# Appendix: Two-level atom in phase-diffusing and chaotic fields

## A.1 Premises and Bloch equations

An emitter has a ground state $|g\rangle$, an excited state $|e\rangle$, a transition frequency $\omega_0$ and a real dipole matrix element $d$. It is driven by the classical field $E(t)=\mathrm{Re}[\mathcal E(t)e^{-i\omega_Lt}]$, taken along the dipole. The complex Rabi frequency is $\Omega=d\mathcal E/\hbar$ and the detuning is $\Delta=\omega_L-\omega_0$. Frequencies and widths are angular unless stated otherwise. The derivation rests on three premises.

1. $\Omega(t)$ is a prescribed random process on which the emitter does not act back. Angle brackets denote the average over its realizations, and $\Omega_0^2=\langle|\Omega|^2\rangle>0$.
2. The rotating-wave approximation is made, with $\Omega_0$, $|\Delta|$, the field bandwidth and the relaxation rates small compared with $\omega_0$.
3. Relaxation is Markovian and independent of the drive. The excited population decays to $|g\rangle$ at the rate $\gamma_1=1/T_1>0$, and the coherence decays at the rate $\gamma_2=1/T_2\ge\gamma_1/2$.

In the frame rotating at $\omega_L$ the Hamiltonian is

$$H/\hbar=-\Delta|e\rangle\langle e|-\tfrac12\left(\Omega|e\rangle\langle g|+\Omega^*|g\rangle\langle e|\right).$$

Let $\sigma=\rho_{eg}$ in this frame and $w=\rho_{ee}-\rho_{gg}$, so that $\rho_{ee}=(1+w)/2$. Evaluating $-i[H,\rho]/\hbar$ and adding relaxation gives, for each realization of the field,

$$\dot\sigma=(i\Delta-\gamma_2)\sigma-\tfrac i2\Omega w,\qquad \dot w=2\,\mathrm{Im}(\Omega^*\sigma)-\gamma_1(w+1).\tag{A1}$$

The Bloch vector $\mathbf r=(2\,\mathrm{Re}\,\sigma,\,2\,\mathrm{Im}\,\sigma,\,w)$ has $|\mathbf r|\le1$ and obeys the equivalent equation

$$\dot{\mathbf r}=\mathbf B\times\mathbf r-D\mathbf r-\gamma_1\mathbf e_3,\tag{A2}$$

where $\mathbf B=(\mathrm{Re}\,\Omega,\mathrm{Im}\,\Omega,\Delta)$, $D=\mathrm{diag}(\gamma_2,\gamma_2,\gamma_1)$ and $\mathbf e_3=(0,0,1)$. The cross product does not change the length of a vector. The distance between two solutions for the same field therefore decays at least as fast as $e^{-\gamma_mt}$, with $\gamma_m=\min(\gamma_1,\gamma_2)$, and the long-time state is independent of the initial one.

## A.2 Constant field

For constant $\Omega$, setting $\dot\sigma=0$ in (A1) gives

$$\sigma=-\frac{i\Omega w}{2(\gamma_2-i\Delta)},\qquad 2\,\mathrm{Im}(\Omega^*\sigma)=-\frac{|\Omega|^2\gamma_2}{\gamma_2^2+\Delta^2}\,w.$$

Define the relative intensity $x$ and the mean saturation parameter $s$ by

$$x=\frac{|\Omega|^2}{\Omega_0^2},\qquad s=\frac{\Omega_0^2\,\gamma_2}{\gamma_1(\gamma_2^2+\Delta^2)}=\frac{\Omega_0^2T_1T_2}{1+\Delta^2T_2^2}.\tag{A3}$$

The condition $\dot w=0$ becomes $sxw+w+1=0$. Hence $w=-1/(1+sx)$, and the stationary excited population is

$$P(x)=\frac{sx}{2(1+sx)}.\tag{A4}$$

A coherent field has $x=1$ and gives $P(1)=s/[2(1+s)]$.

## A.3 Phase-diffusing field

### The field and its spectrum

Let $\Omega(t)=\Omega_0e^{-i\varphi(t)}$, where $\varphi$ is a Wiener process. Its increment $\delta\varphi$ over a time $\tau>0$ is Gaussian, has zero mean and variance $2b\tau$, and is independent of the earlier history of field and emitter. The Gaussian integral gives

$$\langle e^{\pm i\,\delta\varphi}\rangle=e^{-\langle\delta\varphi^2\rangle/2}=e^{-b\tau}.\tag{A5}$$

The field correlation function is thus $\langle\Omega(t+\tau)\Omega^*(t)\rangle=\Omega_0^2e^{-b|\tau|}$. At the offset $\nu$ from the carrier frequency the spectrum is

$$S(\nu)=\frac{\Omega_0^2}{2\pi}\int_{-\infty}^{\infty}e^{i\nu\tau-b|\tau|}\,d\tau=\frac{\Omega_0^2}{\pi}\,\frac{b}{\nu^2+b^2},\tag{A6}$$

a Lorentzian of full width at half maximum $2b$.

### Averaging the equations

The average of (A1) contains the products $\langle\Omega w\rangle$ and $\langle\Omega^*\sigma\rangle$. To obtain a closed system, introduce the coherence referred to the instantaneous phase of the field,

$$\chi=\sigma e^{i\varphi}.$$

Then $\Omega^*\sigma=\Omega_0\chi$, and the equation for $w$ has constant coefficients and can be averaged directly.

For $\chi$, integrate the first of equations (A1) over a short step $\delta t$. The variables $\sigma$ and $w$ have bounded derivatives, and the root-mean-square change of $\Omega$ during the step is $O(\delta t^{1/2})$. Freezing the right-hand side at time $t$ therefore leaves a remainder of mean modulus $O(\delta t^{3/2})$. Multiplication by $e^{i\varphi(t+\delta t)}=e^{i\varphi(t)}e^{i\,\delta\varphi}$ gives

$$\chi(t+\delta t)=e^{i\,\delta\varphi}\left\{\chi+\delta t\left[(i\Delta-\gamma_2)\chi-\tfrac i2\Omega_0w\right]\right\}_t+O(\delta t^{3/2}).$$

The expression in braces depends on the history up to time $t$, so it is independent of $\delta\varphi$. The average of the product factorizes, and (A5) supplies the factor $e^{-b\,\delta t}=1-b\,\delta t+O(\delta t^2)$. Subtracting $\langle\chi(t)\rangle$, dividing by $\delta t$ and letting $\delta t\to0$ removes the remainder:

$$\boxed{\begin{aligned}\frac{d\langle\chi\rangle}{dt}&=\left[i\Delta-(\gamma_2+b)\right]\langle\chi\rangle-\tfrac i2\Omega_0\langle w\rangle,\\ \frac{d\langle w\rangle}{dt}&=2\Omega_0\,\mathrm{Im}\langle\chi\rangle-\gamma_1(\langle w\rangle+1).\end{aligned}}\tag{A7}$$

These are the Bloch equations for a constant real field $\Omega_0$, with $1/T_2$ replaced by $1/T_2+b$ and $T_1$ unchanged. No expansion in $b$ or $\Omega_0$ was made, so within the premises they hold at any linewidth and drive strength, transients included.

The coherence that obeys (A7) is $\langle\chi\rangle$, which must be distinguished from $\langle\sigma\rangle$. Equations (A1) are invariant when $\Omega$ and $\sigma$ are multiplied by the same constant phase factor. If the emitter starts in $|g\rangle$ and $\varphi(0)$ is uniformly distributed, this invariance gives $\langle\sigma\rangle=0$ at all times.

### Stationary population

With $\Gamma=\gamma_2+b$, the algebra of Section A.2 applied to (A7) yields

$$\langle\rho_{ee}\rangle_{\rm pd}=\frac{s_b}{2(1+s_b)},\qquad s_b=\frac{\Omega_0^2\,\Gamma}{\gamma_1(\Gamma^2+\Delta^2)}.\tag{A8}$$

The difference $s_b-s$ has the sign of

$$\Gamma(\gamma_2^2+\Delta^2)-\gamma_2(\Gamma^2+\Delta^2)=b\,(\Delta^2-\gamma_2\Gamma).$$

Phase diffusion thus lowers the population for $\Delta^2<\gamma_2\Gamma$ and raises it for $\Delta^2>\gamma_2\Gamma$.

## A.4 Chaotic field of vanishing bandwidth

### The field

Let $\Omega=\Omega_0z(t)$, where $z$ is complex white Gaussian noise passed through a single-pole filter:

$$dz=-bz\,dt+\sqrt{2b}\,dW,\qquad\langle|dW|^2\rangle=dt,\qquad\langle dW^2\rangle=0.\tag{A9}$$

Here $W$ is a complex Wiener process. The stationary solution is $z(t)=\sqrt{2b}\int_{-\infty}^te^{-b(t-t')}dW(t')$, from which $\langle z(t+\tau)z^*(t)\rangle=e^{-b|\tau|}$. The spectrum is again (A6).

Being linear in the noise, $z$ is a circular Gaussian variable with density $\pi^{-1}e^{-|z|^2}$. Integration over its phase gives the density $e^{-x}$ for $x=|z|^2\ge0$, with moments $\langle x^k\rangle=k!$.

### The limit of slow fluctuations

The long-time limit is taken first, and then $b\to0$ at fixed $\Omega_0$, $\Delta$, $\gamma_1$ and $\gamma_2$. Fix a time $t$, and let $\mathbf r_*$ be the stationary Bloch vector for a field frozen at the value $\Omega(t)$. By (A2), the difference $\mathbf y(t')=\mathbf r(t')-\mathbf r_*$ obeys

$$\frac{d\mathbf y}{dt'}=\mathbf B(t')\times\mathbf y-D\mathbf y+[\mathbf B(t')-\mathbf B(t)]\times\mathbf r_*.$$

Taking the scalar product with $\mathbf y$ and using $|\mathbf r_*|\le1$ gives $d|\mathbf y|/dt'\le-\gamma_m|\mathbf y|+|\Omega(t')-\Omega(t)|$. Integration from the remote past leads to

$$|\mathbf y(t)|\le\int_0^\infty e^{-\gamma_m\tau}\,|\Omega(t-\tau)-\Omega(t)|\,d\tau.$$

The mean square of the field difference is $2\Omega_0^2(1-e^{-b\tau})\le2\Omega_0^2b\tau$. By the Cauchy–Schwarz inequality its mean modulus is at most $\Omega_0\sqrt{2b\tau}$. Since $\rho_{ee}-P(x)$ is half the third component of $\mathbf y(t)$,

$$\left|\langle\rho_{ee}\rangle-\langle P(x)\rangle\right|\le\frac{\Omega_0}{2}\int_0^\infty e^{-\gamma_m\tau}\sqrt{2b\tau}\,d\tau=\Omega_0\sqrt{\frac{\pi b}{8\gamma_m^3}}.\tag{A10}$$

The bound vanishes as $b\to0$. In this limit the mean population is the average of (A4) over the intensity distribution.

### The intensity average

Write $P(x)=\tfrac12[1-1/(1+sx)]$ and substitute $u=x+1/s$:

$$\int_0^\infty\frac{e^{-x}\,dx}{1+sx}=\frac{e^{1/s}}{s}\int_{1/s}^\infty\frac{e^{-u}}{u}\,du=\frac{e^{1/s}}{s}E_1(1/s),$$

where $E_1(a)=\int_a^\infty e^{-u}u^{-1}du$ is the exponential integral. The population in a chaotic field of vanishing bandwidth is therefore

$$\boxed{\langle\rho_{ee}\rangle_{\rm ch,0}=\frac12\left[1-\frac1s\,e^{1/s}E_1(1/s)\right].}\tag{A11}$$

To compare it with the coherent value, subtract $P(x)$ from its tangent at $x=1$:

$$P(1)+P'(1)(x-1)-P(x)=\frac{s^2(x-1)^2}{2(1+s)^2(1+sx)}.$$

The linear term averages to zero because $\langle x\rangle=1$. For every $s>0$ it follows that

$$\frac{s}{2(1+s)}-\langle\rho_{ee}\rangle_{\rm ch,0}=\frac{s^2}{2(1+s)^2}\int_0^\infty\frac{(x-1)^2e^{-x}}{1+sx}\,dx>0.\tag{A12}$$

The chaotic field produces less excitation than a coherent field of the same mean intensity.

For weak driving, use the identity $2P=sx-s^2x^2+s^3x^3/(1+sx)$. Its average gives $\langle\rho_{ee}\rangle_{\rm ch,0}=s/2-s^2$ plus a remainder between $0$ and $3s^3$. The coherent value is $s/2-s^2/2+O(s^3)$, so the first saturation correction is doubled by the factor $\langle x^2\rangle=2$.

For strong driving, the expansion $E_1(a)=-\ln a-\gamma_E+O(a)$, with $\gamma_E$ Euler's constant, gives

$$\frac12-\langle\rho_{ee}\rangle_{\rm ch,0}=\frac{\ln s-\gamma_E}{2s}+O\!\left(\frac{\ln s}{s^2}\right).$$

The approach to $1/2$ is slower, by a logarithmic factor, than that of the coherent case, where the deficit is $1/[2(1+s)]$.

## A.5 Chaotic field of finite bandwidth

For $b>0$ the process (A9) has the generator

$$\mathcal L=-b\,(z\partial_z+z^*\partial_{z^*})+2b\,\partial_z\partial_{z^*}.$$

Let $L_n$ and $L_n^{(1)}$ be the Laguerre and associated Laguerre polynomials of argument $x$. Their differential equations give

$$\mathcal LL_n=-2nb\,L_n,\qquad\mathcal L\,[z^*L_n^{(1)}]=-(2n+1)b\,z^*L_n^{(1)}.$$

Define $w_n=\langle wL_n\rangle$ and $\chi_n=\langle\sigma z^*L_n^{(1)}\rangle$, so that $w_0=\langle w\rangle$. Equations (A1) contain no term in $dW$. Itô's product rule therefore reads $d\langle wf\rangle/dt=\langle\dot wf\rangle+\langle w\mathcal Lf\rangle$ for a polynomial $f(z,z^*)$, and likewise for $\sigma$. With the identities $xL_n^{(1)}=(n+1)(L_n-L_{n+1})$, $L_n=L_n^{(1)}-L_{n-1}^{(1)}$ and $\langle L_n\rangle=\delta_{n0}$, it yields

$$\begin{aligned}\dot\chi_n&=(i\Delta-\Gamma_n)\chi_n-\tfrac i2\Omega_0(n+1)(w_n-w_{n+1}),\\ \dot w_n&=2\Omega_0\,\mathrm{Im}(\chi_n-\chi_{n-1})-(\gamma_1+2nb)w_n-\gamma_1\delta_{n0},\end{aligned}$$

where $\Gamma_n=\gamma_2+(2n+1)b$ and $\chi_{-1}=0$. In the stationary state, elimination of $\chi_n$ leaves

$$(\gamma_1+2nb)w_n+R_n(w_n-w_{n+1})+R_{n-1}(w_n-w_{n-1})=-\gamma_1\delta_{n0},\tag{A13}$$

with $R_n=(n+1)\Omega_0^2\Gamma_n/(\Gamma_n^2+\Delta^2)$ and $R_{-1}=0$. In particular $R_0=\gamma_1s_b$.

The $L_n$ are orthonormal with weight $e^{-x}$, so Bessel's inequality gives $\sum_nw_n^2\le\langle w^2\rangle\le1$. Let $M$ be the tridiagonal matrix of the coefficients of $w_0,\dots,w_{N-1}$ in the first $N$ equations (A13). It is strictly diagonally dominant and hence invertible. Moving the term in $w_N$ to the right-hand side and using $|w_N|\le1$ gives

$$\langle\rho_{ee}\rangle_{\rm ch}=\tfrac12\left[1-\gamma_1(M^{-1})_{00}\right]+\epsilon,\qquad|\epsilon|\le\tfrac12R_{N-1}\left|(M^{-1})_{0,N-1}\right|.\tag{A14}$$

Equation (A13) also orders the two kinds of field. Multiply it by $w_n$ and sum over $n\ge1$. The boundary term at infinity vanishes because $R_n\le\Omega_0^2/b$ and $w_n\to0$, so

$$R_0w_1(w_0-w_1)=\sum_{n\ge1}\left[(\gamma_1+2nb)w_n^2+R_n(w_n-w_{n+1})^2\right].$$

The sum is positive: if it vanished, the equation for $n=1$ would force $w_0=0$, contradicting that for $n=0$. Thus $w_1$, $w_0-w_1$ and $w_0$ share one sign, which the equation for $n=0$ fixes as negative. The same equation gives $w_0=(s_bw_1-1)/(1+s_b)<-1/(1+s_b)$, that is,

$$\langle\rho_{ee}\rangle_{\rm ch}<\langle\rho_{ee}\rangle_{\rm pd}.\tag{A15}$$

At equal spectrum and mean intensity, the chaotic field gives the smaller stationary population for every $b>0$.

## A.6 Illustration: a quantum dot driven by filtered amplified spontaneous emission

Consider a model quantum dot with a single exciton transition. Its assumed parameters are $T_1$ = 1 ns, $T_2$ = 0.8 ns and a dipole moment equal to the elementary charge times 0.6 nm. It lies in a transparent, nonmagnetic host of assumed refractive index $n_r$ = 3.5. The results below are those of this model.

The amplified spontaneous emission is modelled as white Gaussian noise in one spatial and polarization mode. It passes through a single-pole filter centred on the transition, so that (A9) applies with $\Delta=0$. In ordinary frequency, the full width of the filter's power transmission is $\delta f=b/\pi$.

The mean intensity at the dot, $\bar I=\tfrac12n_r\varepsilon_0c\,\langle|\mathcal E|^2\rangle$, is held at 1 W/cm² for every filter width. Then

$$\Omega_0^2=\frac{2d^2\bar I}{n_r\varepsilon_0c\,\hbar^2},$$

which gives $\Omega_0$ = 1.34 rad/ns and $s=\Omega_0^2T_1T_2$ = 1.43.

The table compares the filtered emission with a phase-diffusing field of the same spectrum and intensity. The first row follows from (A4) and (A11). The others follow from (A8) and from (A14) with $N=30$, for which the largest of the three bounds on $|\epsilon|$ is 3.8 × 10⁻⁶.

| $\delta f$ (MHz) | $bT_1$ | $s_b$ | $\langle\rho_{ee}\rangle_{\rm pd}$ | $\langle\rho_{ee}\rangle_{\rm ch}$ | Ratio ch/pd |
|---|---|---|---|---|---|
| $\to0$ | $\to0$ | 1.43 | 0.294 | 0.237 | 0.804 |
| 10 | 0.0314 | 1.40 | 0.291 | 0.235 | 0.808 |
| 100 | 0.314 | 1.14 | 0.267 | 0.223 | 0.837 |
| 1000 | 3.14 | 0.407 | 0.145 | 0.139 | 0.963 |

Every ratio is below one, as (A12) and (A15) require, and the ratio rises from row to row as the filter widens. Behind the 10 MHz filter the mean exciton population is 0.235. The vanishing-bandwidth formula (A11) exceeds this value by 0.62%, whereas the coherent-field value $s/[2(1+s)]$ exceeds it by 25%.

The chaotic field and the phase-diffusing field of the same spectrum are compared in the figure as functions of $bT_1$, at $\Delta=0$ and $s$ = 1.43, using (A8) and (A14) with $N=8$, which suffices on the scale of the plot. For $b\ll\gamma_2$ the phase-diffusing field gives nearly the coherent population 0.294, while the chaotic field gives nearly the value 0.237 of (A11). As the bandwidth grows beyond $\gamma_2$, both populations fall and the curves draw together, the chaotic one remaining below as (A15) requires.

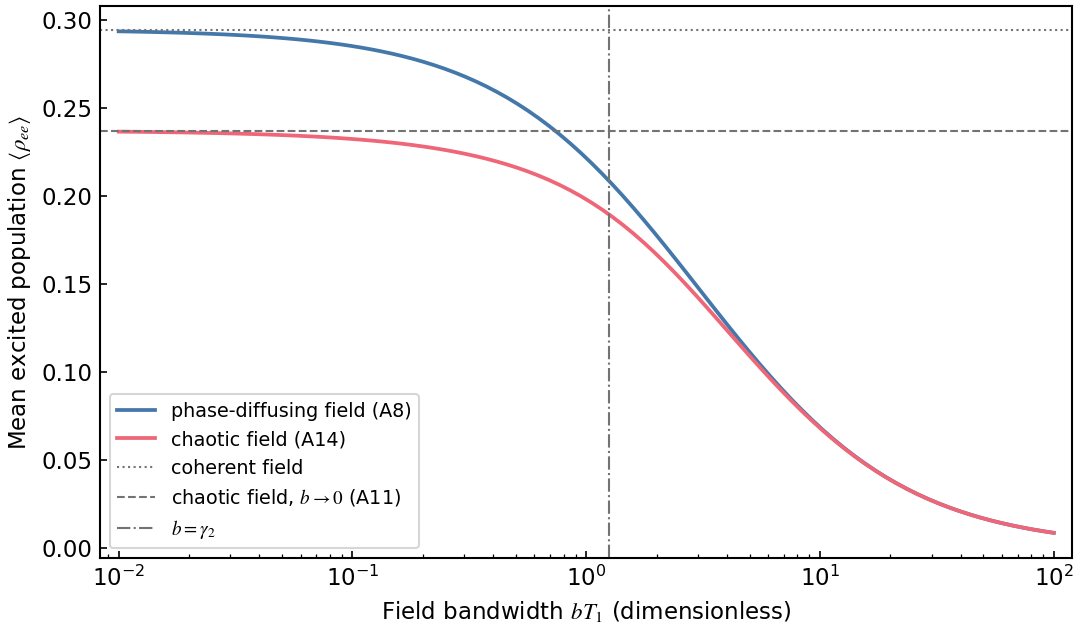

